Notes: gap, conductivity and active length of a strip plating section from its primary current distribution

1. The readings and the question

Two equal plane electrodes face each other, flush in the insulating walls of a long straight channel. The strip is one electrode and the anode is the other. I want three parameters of the model: the wall distance h, the electrolyte conductivity κ and the electrode length L along the channel.

The readings below are made for the exercise and rounded to the last digit shown. The ± values are standard errors, and I take the errors of different readings as independent.

Current density at the electrode centre: j0 = 40.3 ± 0.2 mA/cm²
Current density at distance d from an electrode edge: j1 = 47.7 ± 0.2 mA/cm²
That distance, counted inward from the edge: d = 1.00 ± 0.02 cm
Current density at distance 2d from the edge: j2 = 42.1 ± 0.2 mA/cm²
Ohmic potential difference between the electrodes: V = 0.96 ± 0.01 V
Total current per unit electrode width: J = 2.105 ± 0.010 A/cm

I infer h, κ and L from j0, j1, d, V and J. I keep j2 back as a test of the distribution's shape.

Premises: the conductivity is uniform, each electrode surface is an equipotential of the solution (primary distribution), the walls beside the electrodes carry no normal current, and nothing varies across the width.

2. The forward model

I measure x from the electrode centre along the channel and y from the lower wall, so 0 < y < h. With z = x + iy, where i is the imaginary unit, a steady ohmic current density makes F(z) = j_x − i j_y analytic. Set

ε = πL/(2h),  S = sinh ε,
F(z) = −iC / √(S² − sinh²(πz/h)),

with C a positive real constant and the root positive on the lower electrode.

I check the boundary conditions. On the wall y = 0 with |x| < L/2 the root is real, so j_x = 0 and the surface is an equipotential. For |x| > L/2 the root is imaginary, F is real, and j_y = 0 as an insulator requires. On y = h the same holds, because sinh²(a + iπ) = sinh² a. The zeros of the radicand lie at the electrode edges, on the boundary, so F is analytic inside the channel. It decays as exp(−π|x|/h) far from the electrodes.

The solution is unique for a given V among fields of finite ohmic power. The difference of two such solutions has zero potential on the electrodes and zero normal current on the insulators, so its ohmic power vanishes. F belongs to this class, since its inverse-square-root edge singularities give finite power.

On either electrode

j(x) = C / √(S² − sinh²(πx/h)),  j0 = C/S.

For the total current I put u = πx/h and then sinh u = S sin θ. With the parameter convention K(m) = ∫ dθ/√(1 − m sin²θ), taken from 0 to π/2,

J = (2hC/π) ∫ du/√(S² − sinh² u)  (u from 0 to ε)
 = (2hC/π) K(−S²)
 = (2hC/π) K(tanh² ε)/cosh ε.

Division by L gives the average j_avg, and therefore

j(x)/j_avg = ε cosh ε / [K(tanh² ε) √(sinh² ε − sinh²(πx/h))].

For the voltage I integrate along x = 0, where sinh²(iπy/h) = −sin²(πy/h):

V = (1/κ) ∫ C dy/√(S² + sin²(πy/h))  (y from 0 to h)
 = (j0 h/κ)(2/π) K(−1/S²).

3. Reduction for a long electrode

Let δ = πd/h. At x = L/2 − d the distribution gives

j1/j0 = 1/√(1 − q²),
q = sinh(ε − δ)/sinh ε = e^(−δ) [1 − e^(−2(ε−δ))]/[1 − e^(−2ε)].

When ε − δ is large, q tends to e^(−δ). In the same limit K(−1/S²) tends to π/2. As m tends to 1, K(m) − ½ ln[16/(1 − m)] tends to 0. Here 1 − tanh² ε = 1/cosh² ε, so K(tanh² ε) approaches ln(4 cosh ε), which approaches ε + ln 2. The three working relations are

j1/j0 = 1/√(1 − e^(−2πd/h)),
J/j0 = L + (2h/π) ln 2,
V = j0 h/κ.

The second says that the edges add current equal to that of an extra length (2h/π) ln 2 at the central current density. I don't know ε yet, so I go back to the full formulas once I have it.

4. Inversion

Write r = j1/j0 and Λ = −ln(1 − 1/r²). The first relation says Λ = 2πd/h, hence

h = 2πd/Λ,
κ = j0 h/V,
L = J/j0 − b,  b = (2h/π) ln 2.

The readings give r = 1.184 and Λ = 1.251. Then

h = 5.02 cm,
κ = 21.1 S/m,
b = 2.22 cm,
L = 50.0 cm.

Now the deferred check. The inferred values give ε = 15.6. I put them into the full expressions, with the hyperbolic sines and elliptic integrals kept, and recover j1/j0, J and V each to within one part in 10⁹. The reduction is therefore justified at the inferred parameters.

5. The reading I kept back

At 2d the exponential in the first relation is squared. Since e^(−2πd/h) = 1 − 1/r², the gap drops out:

j2/j0 = 1/√(1 − (1 − 1/r²)²) = r²/√(2r² − 1).

This predicts j2 = 42.1 mA/cm², against the reading of 42.1 mA/cm². The difference is smaller than the standard error of that one reading, so the second edge probe is consistent with the shape I used.

6. How errors carry through

First the gap. From h = 2πd/Λ,

d ln h = d ln d + A d ln r,
A = 2/[(r² − 1)Λ] = (e^(2δ) − 1)/δ.

Because e^(2δ) − 1 > 2δ for positive δ, A exceeds 2: a relative error in the current ratio more than doubles on its way to h. Here A = 3.99. Since ln r = ln j1 − ln j0, and with s0, s1, sd and sV for the relative standard errors of j0, j1, d and V,

(σ_h/h)² = A²(s0² + s1²) + sd².

The result is σ_h/h = 3.3 %, or σ_h = 0.16 cm.

I test the linear step by repeating the inversion with j1 raised and then lowered by its standard error. Half the difference of the two gaps is 0.0840 cm, and the linear formula gives 0.0840 cm for the same contribution.

Next the conductivity. The central current density enters κ = j0 h/V twice, once directly and once through h. I must add those two effects with their signs before squaring:

d ln κ = (1 − A) d ln j0 + A d ln j1 + d ln d − d ln V,
(σ_κ/κ)² = (A − 1)² s0² + A² s1² + sd² + sV².

This gives σ_κ/κ = 3.2 %, or σ_κ = 0.67 S/m.

The errors of h and κ are correlated, because both inherit the errors of j0, j1 and d. Their correlation coefficient is

ρ = [A(A − 1)s0² + A² s1² + sd²]/[(σ_h/h)(σ_κ/κ)] = 0.94.

The quotient κ/h = j0/V contains neither j1 nor d. Its relative error is √(s0² + sV²) = 1.2 %, smaller than that of h or of κ. If I later use h and κ together, I have to carry ρ along.

Last the length. From L = J/j0 − b, with b proportional to h,

dL = dJ/j0 − (J/j0 − A b) d ln j0 − A b d ln j1 − b d ln d.

The two effects of j0 oppose each other here as well: a higher j0 lowers J/j0, but it also lowers the inferred gap and with it b. The separate contributions to σ_L are

from J: 0.25 cm
from j0: 0.22 cm
from j1: 0.037 cm
from d: 0.044 cm

Added in squares they give σ_L = 0.33 cm.

7. Where I would put the edge probe

The error formula for h also ranks probe positions. Close to the edge, a fixed position error is a large fraction of d. Far from the edge, A grows. With the same absolute error σ_j on both current readings, s1 = s0/r and 1/r² = 1 − e^(−2δ), so

(σ_h/h)² = [(πσ_d/h)² + s0² (e^(2δ) − 1)² (2 − e^(−2δ))]/δ².

I hold σ_d, s0 and the inferred h fixed and minimise over δ between 1/10 and 2. The minimum is at δ = 0.578, which means d = 0.92 cm. There σ_h/h would be 3.25 %, against 3.27 % at the position used. Moving the probe would lower the error by 0.64 % of its present value.

The position error and the errors of the two current readings are compared in the plot by what each contributes to σ_h/h as d varies, with σ_d = 0.02 cm, s0 = 0.50 % and h = 5.02 cm held fixed. The position part falls with d while the current part rises, and their sum in squares has a shallow minimum close to the position I used.

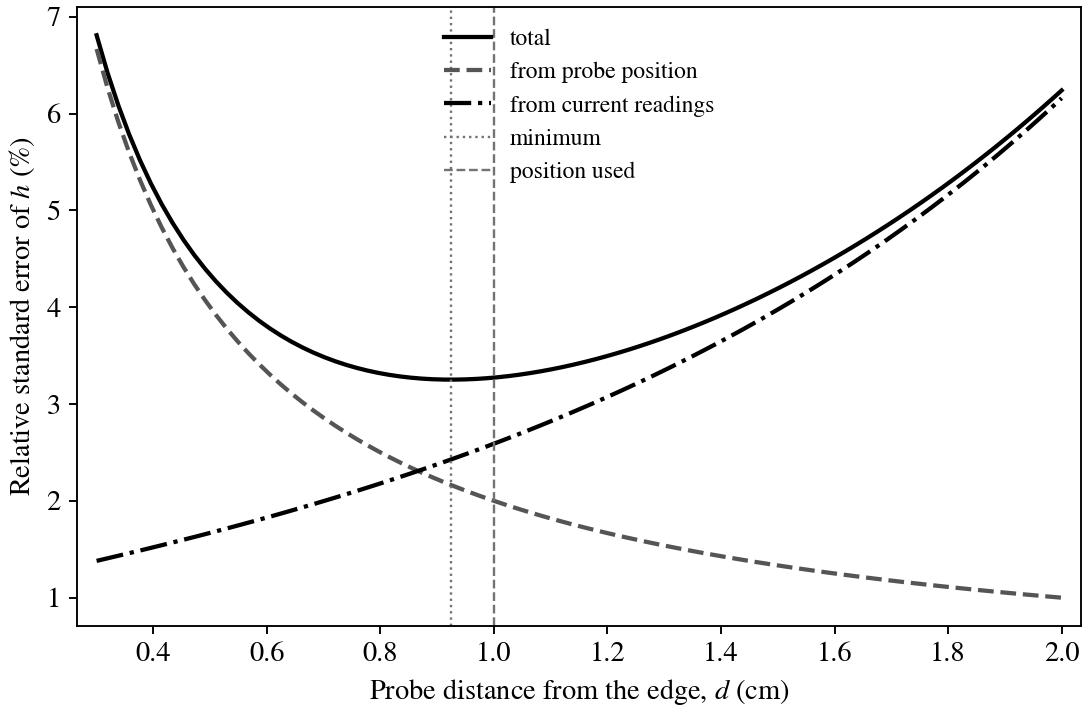

8. Result, and the values behind the readings

h = 5.02 ± 0.16 cm
κ = 21.1 ± 0.7 S/m
L = 50.0 ± 0.3 cm

I made the readings from the full forward model with h = 5 cm, L = 50 cm and an assumed conductivity κ = 21 S/m, at the stated V and d, and then rounded them. Each of the three inferred parameters lies within one standard error of the value that went in.